Polarisability of a chain: global charge equalisation and the split-charge model

1. The model and the result

A charge-equalisation model gives each atom a partial charge and fixes these charges by minimising an energy. In global equalisation the single restriction on the charges is their sum. In the split-charge model each charge is built from transfers across bonds, and each transfer has an energy cost of its own. We calculate the polarisability of a straight chain in both models and read the chain as a row of atoms running across a model gate oxide.

The chain has N ≥ 2 sites, numbered j = 1, …, N, with spacing a and fixed positions

xⱼ = a[j − (N + 1)/2].   (1)

The origin is at the centre, so Σxⱼ = 0. The sums of the first N integers and of their squares give

Σxⱼ² = a²[N(N + 1)(2N + 1)/6 − N(N + 1)²/4] = a²N(N² − 1)/12.   (2)

Site j carries the charge eqⱼ, where e is the positive elementary charge and qⱼ is a real number. The chain is neutral, so Σqⱼ = 0. We use SI units.

Charging a site costs the energy χⱼqⱼ + ½ηqⱼ². The electronegativity χⱼ may differ from site to site, while the hardness η is the same on all sites; both are energies. Putting qⱼ = ±1 gives the model site an ionisation energy I = χⱼ + η/2 and an electron affinity A = χⱼ − η/2, so our convention is η = I − A. If hardness is defined as (I − A)/2, replace η by twice that hardness throughout.

Bond n joins sites n and n + 1, for n = 1, …, N − 1. Its split charge pₙ is the positive charge, in units of e, that has moved from site n to site n + 1. No charge crosses the ends, which we express by setting pₙ = 0 for n = 0 and n = N. Then

qⱼ = pⱼ₋₁ − pⱼ,   pₙ = −(q₁ + … + qₙ).   (3)

Neutral sets of site charges and sets of split charges thus correspond one to one. Since each transfer moves charge through the distance a, the dipole moment has two equivalent forms:

μ = e Σxⱼqⱼ = ea Σpₙ.   (4)

The split-charge model assigns the energy ½κpₙ² to each bond, where κ is the bond hardness. In a uniform static field F along the chain the total energy is

U = Σ(χⱼqⱼ + ½ηqⱼ²) + ½κ Σpₙ² − Fμ.   (5)

Coulomb terms between different sites are left out of (5) as a premise. Global equalisation is the case κ = 0. We take η and κ non-negative and not both zero, so that U has a single minimum. The polarisability is α = dμ/dF at that minimum.

Each of the two derivations below establishes three results. Global equalisation gives a polarisability that grows as the cube of the length:

α_G = e²a²N(N² − 1)/(12η)   (κ = 0).   (6)

A dominant bond hardness gives one that is proportional to the number of bonds:

α_B = (N − 1)e²a²/κ   (η/κ → 0).   (7)

For positive η and κ the two are joined by

α = (e²a²/κ)[N − coth(λ/2) tanh(Nλ/2)],   (8)

where the positive number λ is defined by

cosh λ = 1 + κ/(2η),   or equivalently   κ = 4η sinh²(λ/2).   (9)

2. First derivation: balance the charges in a field

This route applies the field, finds the charge on every site and bond, and adds up the dipole moment.

Step 1. Write the equilibrium condition.

Differentiating the site and field terms of (5) with respect to qⱼ defines the effective electronegativity

Xⱼ = χⱼ + ηqⱼ − eFxⱼ.   (10)

It is the energy per unit of positive charge added to site j, so −Xⱼ is the electrochemical potential of the electrons there. By (3), raising pₙ lowers qₙ and raises qₙ₊₁ by the same amount. The condition ∂U/∂pₙ = 0 therefore reads

κpₙ = Xₙ − Xₙ₊₁.   (11)

A bond with κ > 0 can sustain a step in electrochemical potential. With κ = 0 it cannot, and Xⱼ takes one value along the whole chain. A uniform electrochemical potential is the equilibrium condition of a conductor, and in this sense global equalisation is metallic.

Step 2. Separate the induced charges.

Equations (10) and (11) are linear. Their solution is the sum of a zero-field part, driven by the differences between the χⱼ, and an induced part proportional to F. The zero-field part adds a constant to μ and does not affect α. For the rest of this section q and p denote the induced parts, which obey the same equations with all χⱼ set to zero. Inserting (10) and (3) into (11) gives

(κ + 2η)pₙ − η(pₙ₋₁ + pₙ₊₁) = eFa.   (12)

Step 3. Solve the case κ = 0.

Call the common effective electronegativity X, so that ηqⱼ − eFxⱼ = X on every site. Summing over j and using Σqⱼ = 0 and Σxⱼ = 0 gives X = 0. Hence

qⱼ = eFxⱼ/η.   (13)

The dipole moment is μ = (e²F/η)Σxⱼ², and (2) turns this into (6).

Equation (13) accounts for the three powers of N. The number of sites supplies one. The charge on a site grows with its distance from the centre and supplies the second. The lever arm of that charge supplies the third. By (3) the split charges are pₙ = (eFa/2η)n(N − n), so the charge passing through the middle of the chain grows as N² at fixed field.

Step 4. Solve the case η = 0.

Equation (12) now contains no coupling between bonds, and each bond carries pₙ = eFa/κ. Equation (4) gives μ = (N − 1)e²a²F/κ, which is (7). The transfers into and out of each interior site cancel, leaving the induced charges −e²Fa/κ on the first site and +e²Fa/κ on the last. These charges are independent of N, and their separation (N − 1)a is the one remaining source of length dependence.

Step 5. Solve the general case.

For positive η and κ, (12) is a linear difference equation with constant coefficients. The constant eFa/κ is a particular solution. A trial solution exp(±λn) satisfies the homogeneous equation when κ + 2η − 2η cosh λ = 0, which is (9). The two end conditions are symmetric about n = N/2, so the homogeneous part is a multiple of cosh[λ(n − N/2)]. Choosing the multiple to make pₙ vanish at both ends gives

pₙ = (eFa/κ){1 − cosh[λ(n − N/2)]/cosh(Nλ/2)}.   (14)

Taking differences as in (3) gives the site charges

qⱼ = (2eFa/κ) sinh(λ/2) sinh(λxⱼ/a)/cosh(Nλ/2).   (15)

In a long chain the induced charge thus decays inward from each end over the length ℓ = a/λ.

To obtain the dipole moment, sum (14) from n = 0 to n = N; the two end terms are zero and may be included. The sum of the hyperbolic cosines is a geometric series:

Σ cosh[λ(n − N/2)] = sinh[(N + 1)λ/2]/sinh(λ/2) = coth(λ/2) sinh(Nλ/2) + cosh(Nλ/2).

The constant term in the braces of (14) contributes N + 1. Therefore

Σpₙ = (eFa/κ)[N + 1 − coth(λ/2) tanh(Nλ/2) − 1].

Multiplying by ea and dividing by F gives (8).

Step 6. Take the limits.

Let κ → 0 at fixed N and η, and write u = λ/2. The expansions coth u = 1/u + u/3 + … and tanh Nu = Nu − N³u³/3 + … reduce the bracket in (8) to u²N(N² − 1)/3 at leading order. Since κ tends to 4ηu², the ratio reproduces (6). If instead η → 0 at fixed κ, then λ → ∞, both hyperbolic factors tend to 1, and (8) becomes (7).

A third limit is the long chain at fixed η and κ. For Nλ ≫ 1 the factor tanh(Nλ/2) tends to 1, and (9) gives coth(λ/2) = √(1 + 4η/κ). Thus

α → (e²a²/κ)[N − √(1 + 4η/κ)].   (16)

Any positive bond hardness therefore removes the cubic growth in a sufficiently long chain. Each added site then contributes e²a²/κ, and the site hardness enters through an end correction that is independent of N.

3. Second derivation: dipole fluctuations at zero field

This route obtains α from the spread of the dipole moment in thermal equilibrium. It starts again from (1) to (5) and uses no result of Section 2.

Step 1. Relate the response to the fluctuations.

Treat the split charges as classical continuous variables at a temperature T, and let k be Boltzmann's constant. Write U = U₀ − Fμ and define

Z = ∫ exp[−(U₀ − Fμ)/kT] dp,

where the integral runs over all real values of the N − 1 split charges. One derivative with respect to F gives the mean dipole moment, ⟨μ⟩ = kT ∂(ln Z)/∂F. A second gives d⟨μ⟩/dF = (⟨μ²⟩ − ⟨μ⟩²)/kT.

Because U is quadratic, the Boltzmann weight is a Gaussian centred on the minimum of U. The mean dipole moment therefore equals the dipole moment at the minimum, and d⟨μ⟩/dF is the polarisability defined in Section 1. With δμ = μ − ⟨μ⟩, evaluated at zero field,

α = ⟨δμ²⟩/kT.   (17)

Let δqⱼ and δpₙ be the deviations from the zero-field minimum. The linear terms vanish in an expansion about a minimum, so the χⱼ drop out and

U₀ − U_min = ½η Σδqⱼ² + ½κ Σδpₙ².   (18)

We shall use equipartition: an independent Gaussian variable y with energy ½Ky² has the variance kT/K.

Step 2. Read off the two limiting cases.

For κ = 0, regard the δqⱼ as the components of a vector with N entries. Neutrality confines it to the subspace in which the entries sum to zero. The change of variables (3) is linear and has a constant Jacobian, so the statistical weight in this subspace is proportional to exp(−ηΣδqⱼ²/2kT). This weight is the same in every direction. The component of the vector along any unit vector in the subspace thus has the variance kT/η.

The vector of positions xⱼ lies in the subspace, because its entries sum to zero. By (4), δμ is e times its scalar product with the charge vector, so

⟨δμ²⟩ = e²(kT/η) Σxⱼ².

Equations (17) and (2) now give (6).

For η = 0, (18) is a sum of independent bond terms. Each δpₙ has the variance kT/κ, and the variances of independent variables add. Hence ⟨δμ²⟩ = (N − 1)e²a²kT/κ, and (17) gives (7).

Step 3. Find independent variables for the general case.

With δqⱼ = δpⱼ₋₁ − δpⱼ, the energy (18) is one half of a quadratic form in the δpₙ. Its matrix has κ + 2η on the diagonal, −η next to the diagonal and zeros elsewhere. Consider the standing waves

vₘ(n) = √(2/N) sin(nθₘ),   θₘ = mπ/N,   m = 1, …, N − 1.   (19)

They vanish at n = 0 and n = N. The identity sin[(n − 1)θ] + sin[(n + 1)θ] = 2 cos θ sin(nθ) shows that they are eigenvectors of the matrix, with eigenvalues

Kₘ = κ + 2η(1 − cos θₘ) = κ + 4η sin²(θₘ/2).   (20)

For η > 0 these eigenvalues are distinct, so the vectors are orthogonal. They have unit length because the sum of sin²(nθₘ) over the bonds is N/2. Writing δpₙ = Σyₘvₘ(n) turns the energy into ½ΣKₘyₘ². The mode amplitudes yₘ are therefore independent, with variances kT/Kₘ.

Step 4. Find the dipole moment of each mode.

By (4), δμ = ea Σwₘyₘ, where wₘ is the sum of vₘ(n) over the bonds. To evaluate it, use

2 sin(θ/2) sin(nθ) = cos[(n − ½)θ] − cos[(n + ½)θ].

On summing from n = 1 to N − 1 the intermediate terms cancel, leaving [1 − (−1)ᵐ] cos(θₘ/2). Hence

wₘ = √(2/N) cot(θₘ/2) for odd m,   wₘ = 0 for even m.   (21)

Adding the variances of the modes and using (17) gives

α = e²a² Σwₘ²/Kₘ.   (22)

The temperature has cancelled.

Equation (22) locates the origin of the cubic law. For κ = 0 and large N, the longest wave has w₁² ≈ 8N/π² and K₁ ≈ π²η/N². Its stiffness tends to zero as the chain grows, and it contributes 8e²a²N³/(π⁴η). This is the fraction 96/π⁴ = 0.986 of α_G. A bond hardness adds κ to every eigenvalue, so no stiffness can fall below κ.

The same equation gives bounds. The sum Σwₘ² is the squared length of a vector of N − 1 ones, expressed in an orthonormal basis, and so equals N − 1. Every Kₘ lies between κ and κ + 4η, and every Kₘ is at least as large as its value at κ = 0. It follows that

α_B κ/(κ + 4η) ≤ α ≤ α_B,   and   α ≤ α_G.   (23)

This gives "dominant" a quantitative meaning: for any N, α falls short of (7) by no more than the fraction 4η/(κ + 4η).

Step 5. Sum the modes.

Abbreviate cₘ = cos θₘ and C = 1 + κ/(2η), and write C = cosh λ as in (9). Then Kₘ = 2η(C − cₘ) and cot²(θₘ/2) = (1 + cₘ)/(1 − cₘ).

Let Σ′ denote a sum over the N odd values m = 1, 3, …, 2N − 1. The values m and 2N − m have the same cosine. If N is odd, the unpaired value m = N contributes nothing, since 1 + cₘ = 0 there. The extended sum thus counts every term of (22) twice, and

α = [e²a²/(2ηN)] Σ′ (1 + cₘ)/[(1 − cₘ)(C − cₘ)].   (24)

Partial fractions split each term:

(1 + c)/[(1 − c)(C − c)] = [2/(1 − c) − (1 + C)/(C − c)]/(C − 1).   (25)

Both parts can be summed with one identity. The N numbers exp(iθₘ) with odd m are the roots of zᴺ + 1, and so are their complex conjugates. Multiplying the two factorisations gives

(zᴺ + 1)² = Π′(z² − 2zcₘ + 1),

where the product runs over the same values of m. Set z = exp λ and divide by zᴺ to obtain

4 cosh²(Nλ/2) = Π′ 2(cosh λ − cₘ).

Taking the logarithm and differentiating with respect to λ gives

Σ′ 1/(C − cₘ) = N tanh(Nλ/2)/sinh λ.   (26)

In the limit λ → 0 this becomes Σ′ 1/(1 − cₘ) = N²/2. Inserting both sums into (24) and (25) yields

α = {e²a²/[2η(C − 1)]} [N − (1 + cosh λ) tanh(Nλ/2)/sinh λ].

Finally, 2η(C − 1) = κ and (1 + cosh λ)/sinh λ = coth(λ/2). The result is (8).

4. A model gate oxide

Take an assumed spacing a = 0.3 nm, an assumed site hardness η = 10 eV and an assumed bond hardness κ = 3 eV. All numbers in this section belong to this model. Equation (9) gives λ = 0.541 and a decay length ℓ = 0.554 nm. The two limiting expressions (6) and (7) cross where N(N + 1) = 12η/κ, here at N = 5.84.

The table lists the polarisability volume α/(4πε₀) of one chain in nm³, where ε₀ is the vacuum permittivity.

N | global, (6) | split-charge, (8) | bond limit, (7)
2 | 0.00648 | 0.00563 | 0.0432
4 | 0.0648 | 0.0429 | 0.130
8 | 0.544 | 0.186 | 0.302
16 | 4.41 | 0.528 | 0.648
32 | 35.4 | 1.22 | 1.34
64 | 283 | 2.60 | 2.72

Going from 32 to 64 sites multiplies the polarisability by 8.01 under global equalisation and by 2.13 in the split-charge model. The ratio of the global to the split-charge value is 1.15 for two sites and 109 for 64, so agreement on a short fragment does not carry over to a long chain.

The split-charge result (8) is compared with its two limits, (6) and (7), in the figure, which plots the polarisability volume against N on logarithmic axes for a = 0.3 nm, η = 10 eV and κ = 3 eV. The split-charge curve lies below both limits, as (23) requires, and is close to the global curve only for the shortest chains. Beyond the crossing of the limits at N = 5.84 it approaches the linear growth of the bond limit, while the global value goes on rising as N³.

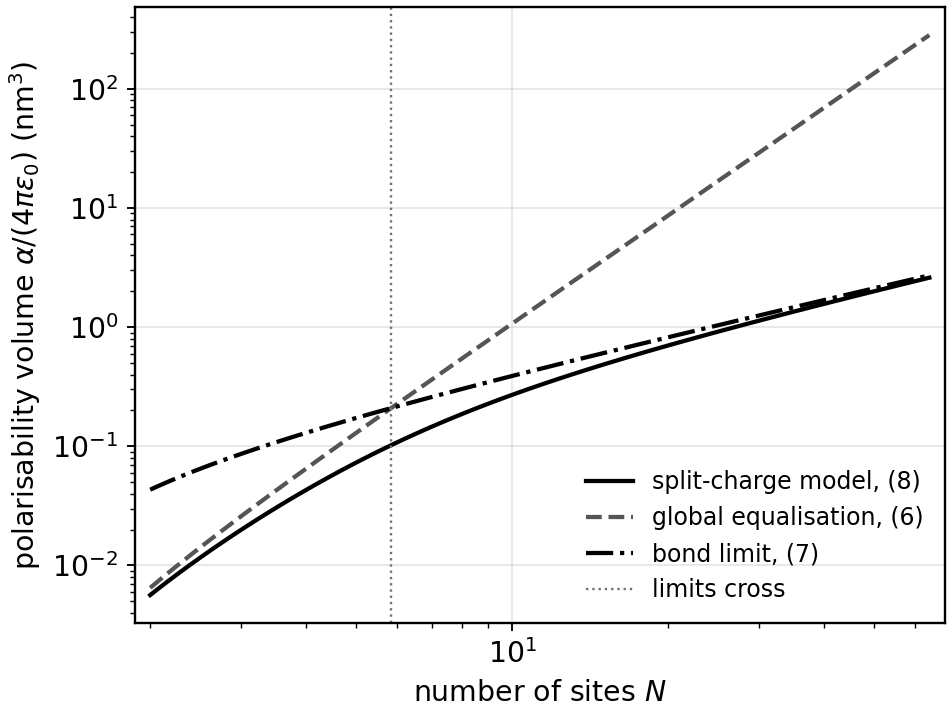

To turn the chains into a capacitor we add a Coulomb interaction to (5). Place identical chains side by side, one per area S, and spread the charge of each atomic layer uniformly over its plane. Put ideal electrodes half a spacing outside the first and last layers, so that the thickness is t = Na. They exchange no charge with the film, and their own charge produces the field F.

By Gauss's law and (3), the field between layers n and n + 1 is F − epₙ/(ε₀S). The field energy of that gap, per chain, is ½ε₀Sa times the square of this field. Expanding the square gives a constant, the term −eFapₙ already present in (5), and a new term ½γpₙ² with

γ = e²a/(ε₀S).   (27)

Equation (8) therefore holds for the film with κ replaced by κ′ = κ + γ. Call the resulting polarisability α′ and the corresponding solution of (9) λ′.

Integrating the field across the film gives the induced voltage V = F[t − α′/(ε₀S)]. The electrode charge per area is ε₀F, so the capacitance per area is ε₀/d, with the equivalent vacuum thickness

d = t − α′/(ε₀S) = (a/κ′)[κN + γ coth(λ′/2) tanh(Nλ′/2)].   (28)

For κ = 0, d tends to the constant a√(1 + 4η/γ) as N grows. Added layers then cause no added voltage drop, so the interior screens the field as a conductor does. For κ > 0, each layer added to a thick film raises d by aκ/κ′. The interior is then a dielectric with relative permittivity

εᵣ = 1 + γ/κ.   (29)

With an assumed area S = a², we find γ = 60.3 eV and εᵣ = 21.1. The equivalent vacuum thicknesses are:

t in nm | d in nm, global | d in nm, split-charge
2.40 | 0.387 | 0.479
4.80 | 0.387 | 0.592
9.60 | 0.387 | 0.820
19.2 | 0.387 | 1.27

5. What each route assumes

Premises common to both routes

Both routes use an open, neutral chain with fixed, equally spaced sites and a uniform static field. The charges are continuous, the energy is quadratic in them, and the sites have no dipole moments of their own. The polarisability (8) is thus the response due to charge transfer along the chain.

Both routes omit intersite Coulomb terms in reaching (6) to (8). The cubic law depends on this premise. In the film of Section 4 the Coulomb term γ makes α′ grow linearly even at κ = 0, and the metallic character appears instead as a capacitance that tends to a constant with increasing thickness.

Premises of the first route

The first route assumes that the charges sit at the minimum of U, and it involves no temperature or statistics. It uses linearity to separate the induced charges from those caused by electronegativity differences. Its general solution needs a difference equation that couples nearest neighbours with constant coefficients, which requires one η for all sites and one κ for all bonds. In return it gives the charge profiles (14) and (15).

Its two limiting cases do not need uniform parameters. With κ = 0 and positive site hardnesses ηⱼ, Step 3 gives qⱼ = eF(xⱼ − x̄)/ηⱼ, where neutrality makes x̄ the mean position weighted by 1/ηⱼ. Then α = e²Σ(xⱼ − x̄)²/ηⱼ. Since Σ(xⱼ − x̄)² ≥ Σxⱼ², this is at least (6) evaluated with the largest hardness. Giving the cations and anions of a model oxide different hardnesses therefore leaves the cubic growth in place. With η = 0 and positive bond hardnesses κₙ, Step 4 gives α = e²a²Σ(1/κₙ).

Premises of the second route

The second route assumes a classical Boltzmann distribution of continuous charges and a field that enters the energy as −Fμ. It uses the quadratic energy twice: to identify the mean dipole moment with its value at the minimum, and to apply equipartition. These two steps make the result independent of the temperature chosen.

Continuity of the charges is a necessary premise. Take two identical sites with κ = 0 and restrict the transfer p to integers, so that the energy is ηp². At low temperature ⟨p²⟩ approaches 2 exp(−η/kT), and the thermal response (17) tends to zero as T → 0. With continuous p the same pair has α = e²a²/(2η) at every temperature.

The sine modes (19) and the summation in Step 5 require uniform η and κ. Equation (22) itself holds for any positive definite quadratic energy, provided its own eigenvalues and eigenvectors are used. Suppose the site part of the energy includes unequal hardnesses and intersite Coulomb terms, and that its quadratic part is non-negative for every neutral set of charges. Adding a bond hardness κ > 0 then makes every eigenvalue at least κ, while Σwₘ² remains N − 1. The bound α ≤ (N − 1)e²a²/κ follows for every such chain, so its polarisability cannot grow faster than its length.